## Resolution and speed of a flat resonant scanner

The mirror is a uniform square plate of side $D=2a$, thickness $t$, density $\rho$ and Young's modulus $E$. It occupies $|x|\le a$, $|y|\le a$ and oscillates about the $y$ axis at the frequency $f=\omega/2\pi$. Time is written $\tau$, the displacement normal to the plate is $z$, and $\langle\cdot\rangle$ is an average over the plate. The problems rest on three premises.

1. The plate is thin, isotropic and undamped, and it obeys the linear Kirchhoff plate equation. Its Poisson ratio $\nu$ is assumed to be zero, and its four edges are free.
2. The drive is a torque spread evenly along the line $x=0$. This line stays in place, and the slope of the plate on it is $\theta\sin\omega\tau$. Thus $\theta$ is the mechanical amplitude, measured from zero to peak.
3. Light of wavelength $\lambda$ fills the plate uniformly at near-normal incidence and is observed in the far field, where scalar Fraunhofer diffraction applies. All angles are kept to first order.

### Problem 1. Counting the spots

Find the angular width of the beam reflected by a flat plate, and the number $N$ of such widths contained in the scan.

**Solution.** Let $\psi$ be the angle from the direction of specular reflection, in the plane of the scan. The far-field amplitude, normalised to its value at $\psi=0$, is

$$
\frac1D\int_{-D/2}^{D/2}e^{2\pi i x\psi/\lambda}\,dx=\frac{\sin(\pi D\psi/\lambda)}{\pi D\psi/\lambda}.
$$

The pattern depends on $\psi$ through $D\psi/\lambda$, so the width of a spot can be written $K\lambda/D$, where the pure number $K$ fixes the convention. The distance from the peak to the first zero gives $K=1$. The full width at half the peak intensity gives $K=$ 0.886.

A mirror tilted by an angle turns the reflected beam by twice that angle. The beam therefore moves between $-2\theta$ and $+2\theta$, and the scan of total width $4\theta$ holds

$$
N=\frac{4\theta D}{K\lambda} \tag{1}
$$

spots.

### Problem 2. A criterion of flatness

The surface departs from its best-fitting plane by $h(x,y)$, with rms value $\sigma=\langle h^2\rangle^{1/2}$. Show that $\sigma\le\lambda/28$ sets a lower bound on the intensity at the centre of the spot.

**Solution.** A constant added to the height changes the overall phase of the beam, and a term linear in $x$ or $y$ shifts the far-field pattern without changing its shape. This is why the error is measured from a fitted plane.

The light travels to the surface and back, so a height $h$ produces a phase error of magnitude $|\Phi|$, with $\Phi=4\pi h/\lambda$. The Strehl ratio $S$ is the intensity in the specular direction of the fitted plane, divided by that of a flat mirror. Since $\cos\Phi\ge1-\Phi^2/2$,

$$
S=\left|\langle e^{i\Phi}\rangle\right|^2\ge\langle\cos\Phi\rangle^2\ge\left(1-\tfrac12\langle\Phi^2\rangle\right)^2 ,
$$

where the last step requires $\langle\Phi^2\rangle\le2$. The criterion

$$
\sigma\le\frac{\lambda}{28} \tag{2}
$$

means an rms wavefront error of at most $\lambda/14$ and an rms phase error of at most $\pi/7$. It therefore guarantees $S\ge(1-\pi^2/98)^2=$ 0.809. We require (2) at every instant of the scan.

### Problem 3. Bending under inertia

Find the shape of the oscillating plate to first order in its inertial load. Check the result against the torque needed to swing a rigid plate.

**Solution.** The flexural rigidity is $B=Et^3/[12(1-\nu^2)]$, which is $Et^3/12$ under premise 1. On the free edges $y=\pm a$ the bending moment and the effective shear force must vanish:

$$
z_{yy}+\nu z_{xx}=0,\qquad z_{yyy}+(2-\nu)z_{xxy}=0 ,
$$

where subscripts denote derivatives. For $\nu=0$ a displacement independent of $y$ satisfies both conditions. Away from the driven line the plate equation then reduces to

$$
B\,z_{xxxx}+\rho t\,z_{\tau\tau}=0 .
$$

The motion is odd in $x$, so it suffices to treat the half $0\le x\le a$. Put $u=x/a$ and $z=\theta a\,Z(u)\sin\omega\tau$. With primes for derivatives with respect to $u$,

$$
Z''''=\Lambda Z,\qquad \Lambda=\frac{\rho t\,\omega^2a^4}{B}=\frac{3\pi^2\rho f^2D^4}{Et^2}. \tag{3}
$$

The drive imposes $Z(0)=0$ and $Z'(0)=1$. The free edge imposes $Z''(1)=Z'''(1)=0$.

For $\Lambda=0$ the solution is the rigid rotation $Z=u$. Write $Z=u+\Lambda Z_1$ and keep the first order in $\Lambda$. Then $Z_1''''=u$: the plate bends statically under the inertial load of the rigid motion. Two integrations from the free edge give

$$
Z_1'''=\frac{u^2-1}{2},\qquad Z_1''=\frac{u^3}{6}-\frac u2+\frac13 .
$$

Two more from the axis, where $Z_1=Z_1'=0$, give

$$
Z=u+\frac{\Lambda}{120}\,g(u),\qquad g(u)=u^5-10u^3+20u^2 . \tag{4}
$$

Since $g(1)=11$ is positive, the edge swings farther than that of a rigid plate.

For the check, the bending moment per unit length at the axis has the amplitude $B\theta\Lambda Z_1''(0)/a=\rho t\omega^2\theta a^3/3$. The two halves contribute equally along the length $D$, so the torque amplitude is

$$
T=\frac{\rho tD^4}{12}\,\omega^2\theta . \tag{5}
$$

This is the moment of inertia $\rho tD^4/12$ of the thin plate times its peak angular acceleration.

### Problem 4. The rms surface error

Remove the best-fitting plane from the shape (4) and find the largest value of $\sigma$ during a cycle.

**Solution.** The bending is proportional to $\sin\omega\tau$, so it is greatest at the turning points, where $|\sin\omega\tau|=1$. The shape is odd in $x$ and independent of $y$. Its fitted plane therefore passes through the axis, and mean squares can be taken over $0\le u\le1$.

The slope $p$ that minimises $\int_0^1(g-pu)^2\,du$ is

$$
p=3\int_0^1u\,g\,du=3\left(\frac17-2+5\right)=\frac{66}{7}.
$$

The fitted plane thus has the tilt amplitude $\theta(1+11\Lambda/140)$. Using this tilt in place of $\theta$ would change the relation between $\sigma$ and $N$ at second order in $\Lambda$, so we keep $\theta$ in (1).

The residual $g-pu$ is orthogonal to $u$. Its mean square is therefore $s^2=\int_0^1g^2\,du-p^2/3$. Integrating

$$
g^2=u^{10}-20u^8+40u^7+100u^6-400u^5+400u^4
$$

term by term gives

$$
s^2=\frac1{11}-\frac{20}{9}+5+\frac{100}{7}-\frac{200}{3}+80-\frac13\left(\frac{66}{7}\right)^2 ,
$$

so that $s=$ 0.9247. At a turning point the surface error is $h=\theta a\Lambda(g-pu)/120$, and its rms value is

$$
\sigma=\frac{s}{120}\,\Lambda\theta a=\frac{\pi^2s}{80}\,\frac{\rho f^2\theta D^5}{Et^2}. \tag{6}
$$

The numerical factor is $\pi^2s/80=$ 0.114. When this shape has $\sigma=\lambda/28$, the phase error is $\Phi=(\pi/7)(g-pu)/s$. Numerical integration then gives $S=$ 0.813, in agreement with the bound of Problem 2.

### Problem 5. The limit on resolution and speed

Combine the number of spots with the criterion of flatness, and show that the wavelength and the amplitude drop out.

**Solution.** By (1), a scan of $N$ spots needs the amplitude $\theta=NK\lambda/(4D)$. Inserting this in (6) gives the surface error in units of the wavelength:

$$
\frac{\sigma}{\lambda}=\frac{\pi^2s}{320}\,\frac{K\rho D^4}{Et^2}\,Nf^2 .
$$

The criterion (2) is therefore equivalent to

$$
\boxed{\,Nf^2\le C\,\frac{Et^2}{K\rho D^4},\qquad C=\frac{80}{7\pi^2s}\,} \tag{7}
$$

with $C=$ 1.25. This holds under premises 1 to 3 and to first order in $\Lambda$.

The cancellation occurs because $N$ and $\sigma/\lambda$ are both proportional to $\theta/\lambda$. A shorter wavelength gives the same number of spots with a smaller swing and hence less bending, but it tightens the tolerance by the same factor. The material enters through the ratio $E/\rho$ and the geometry through $t^2/D^4$. For a given plate, doubling the frequency divides the permitted number of spots by four.

Two premises can be changed without a new calculation. A tolerance $\lambda/m$ in place of $\lambda/28$ multiplies $C$ by $28/m$. If $\nu\ne0$ and moments applied to the edges $y=\pm a$ keep the bending independent of $y$, the derivation holds with $E$ replaced by $E/(1-\nu^2)$.

### Problem 6. The range of the first-order solution

Solve (3) without expanding in $\Lambda$. Find how close to its bending resonance a plate that obeys (7) can be driven, and how far its error departs from (6).

**Solution.** Put $b=\Lambda^{1/4}$. The solutions with $Z(0)=0$ and $Z'(0)=1$ are

$$
Z=\frac{\sinh bu+\sin bu}{2b}+A_1(\cosh bu-\cos bu)+A_2(\sinh bu-\sin bu). \tag{8}
$$

The conditions $Z''(1)=Z'''(1)=0$ are two linear equations for the constants, with the solution

$$
A_1=\frac{\sin b\cosh b-\cos b\sinh b}{2b\,(1+\cos b\cosh b)},\qquad
A_2=-\frac{\sin b\sinh b}{2b\,(1+\cos b\cosh b)} .
$$

For small $b$, (8) reduces to (4). The response first diverges at the lowest root of $1+\cos b\cosh b=0$, which is $b_1=$ 1.875. This is the lowest bending resonance of a half plate clamped along the axis. By (3) its frequency is

$$
f_1=\frac{b_1^2\,t}{\pi D^2}\sqrt{\frac{E}{3\rho}}, \tag{9}
$$

and $\Lambda/b_1^4=(f/f_1)^2$.

Equation (1) gives $\theta a=NK\lambda/8$. With this, the first form of (6) turns the criterion (2) into

$$
\Lambda\le\frac{240}{7sNK},\qquad\text{or}\qquad\left(\frac{f}{f_1}\right)^2\le\frac{Q}{NK},\qquad Q=\frac{240}{7s\,b_1^4}, \tag{10}
$$

where $Q=$ 3.00. A scanner that obeys (7) with $NK\gg Q$ therefore runs far below its bending resonance, whatever its material and size.

To measure the departure from (6), take the equality in (10), remove the fitted plane from (8) and integrate the squared residual numerically. Call the resulting rms error $\sigma_{\rm dyn}$.

| $NK$ | $f/f_1$ | $\sigma_{\rm dyn}/\sigma$ |
|---|---|---|
| 30 | 0.316 | 1.113 |
| 100 | 0.173 | 1.032 |
| 1000 | 0.0548 | 1.003 |

In each case the first-order formula underestimates the error, and the discrepancy falls as $NK$ rises.

### Problem 7. A polysilicon plate

A polysilicon mirror has $D=$ 0.4 mm and $t=$ 5 µm. Model it with the assumed values $E=$ 160 GPa and $\rho=$ 2300 kg/m³, together with the assumption $\nu=0$; the results are those of this model. Take $K=$ 1.

(a) How many spots can it resolve at 20 kHz?

(b) Find the amplitude and the surface error at this limit for wavelengths of 450 nm and 650 nm, and check the first-order solution.

(c) The number of spots is to be raised to 300. What change of frequency, of thickness or of side achieves this?

**Solution.** (a) The limit (7) is $Nf^2\le$ 8.51 × 10¹⁰ Hz². At 20 kHz it gives $N\le$ 212.7, that is, 212 whole spots at either wavelength.

(b) At the limiting $N$, equations (1), (6) and (5) give the following values.

| $\lambda$ (nm) | $\theta$ (rad) | $\sigma$ (nm) | $T$ (N m) |
|---|---|---|---|
| 450 | 0.0598 | 16.1 | 2.32 × 10⁻⁸ |
| 650 | 0.0864 | 23.2 | 3.35 × 10⁻⁸ |

The amplitude, the error and the torque all grow in proportion to the wavelength, and $\sigma=\lambda/28$ in both rows. The bending resonance (9) lies at $f_1=$ 168 kHz, so $f/f_1=$ 0.119. The error computed from (8) exceeds the first-order value by 1.5 percent.

(c) The number of spots must rise above the limit of part (a) by the factor $r=$ 1.41. By (7), each of three changes is sufficient.

- The frequency is lowered by the factor $r^{-1/2}$, to 16.8 kHz. At a fixed wavelength the amplitude rises by $r$, and the torque (5) is unchanged.
- The thickness is raised by the factor $r^{1/2}$, to 5.94 µm. The amplitude rises by $r$, and the torque by $r^{3/2}=$ 1.68.
- The side is reduced by the factor $r^{-1/4}$, to 0.367 mm. The amplitude rises by $r^{5/4}=$ 1.54, and the torque by $r^{1/4}=$ 1.09.

Of the two designs that keep the frequency at 20 kHz, the thicker plate needs the smaller swing and the smaller plate needs the smaller torque. Both reach 300 spots with $\sigma=\lambda/28$ in (6), independently of the wavelength.

The largest number of spots $N$ permitted by (7) is plotted against the frequency for $K=$ 1, with $E$ and $\rho$ held fixed. The curve of the original plate falls as $1/f^2$ and crosses the target of 300 spots at 16.8 kHz. Raising the thickness to 5.94 µm or reducing the side to 0.367 mm gives one and the same upper curve, which is higher by the factor $r=$ 1.41 and meets the target at 20 kHz.

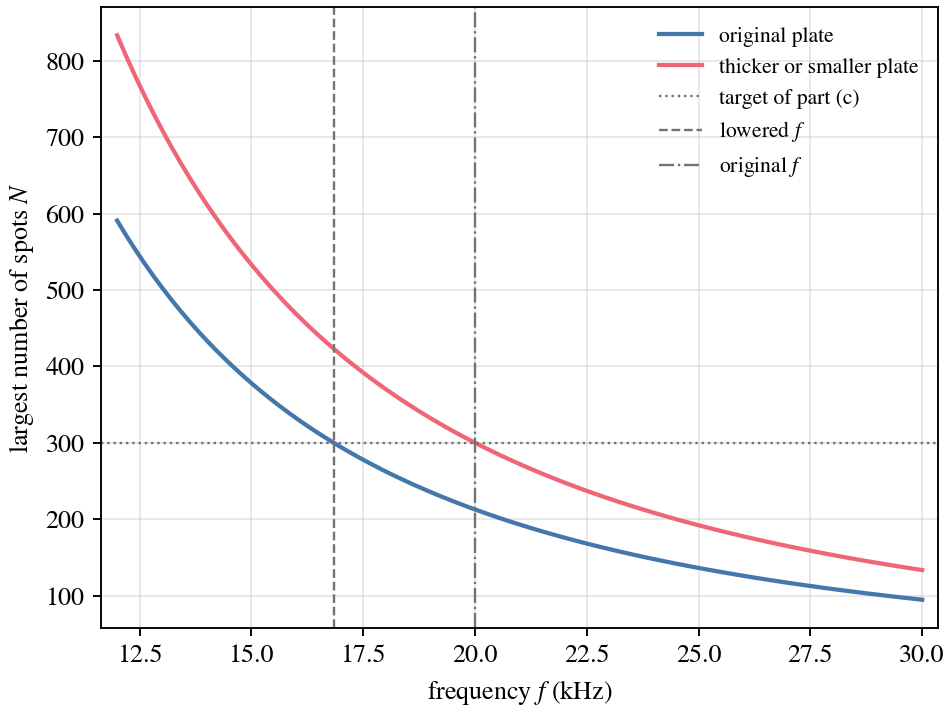

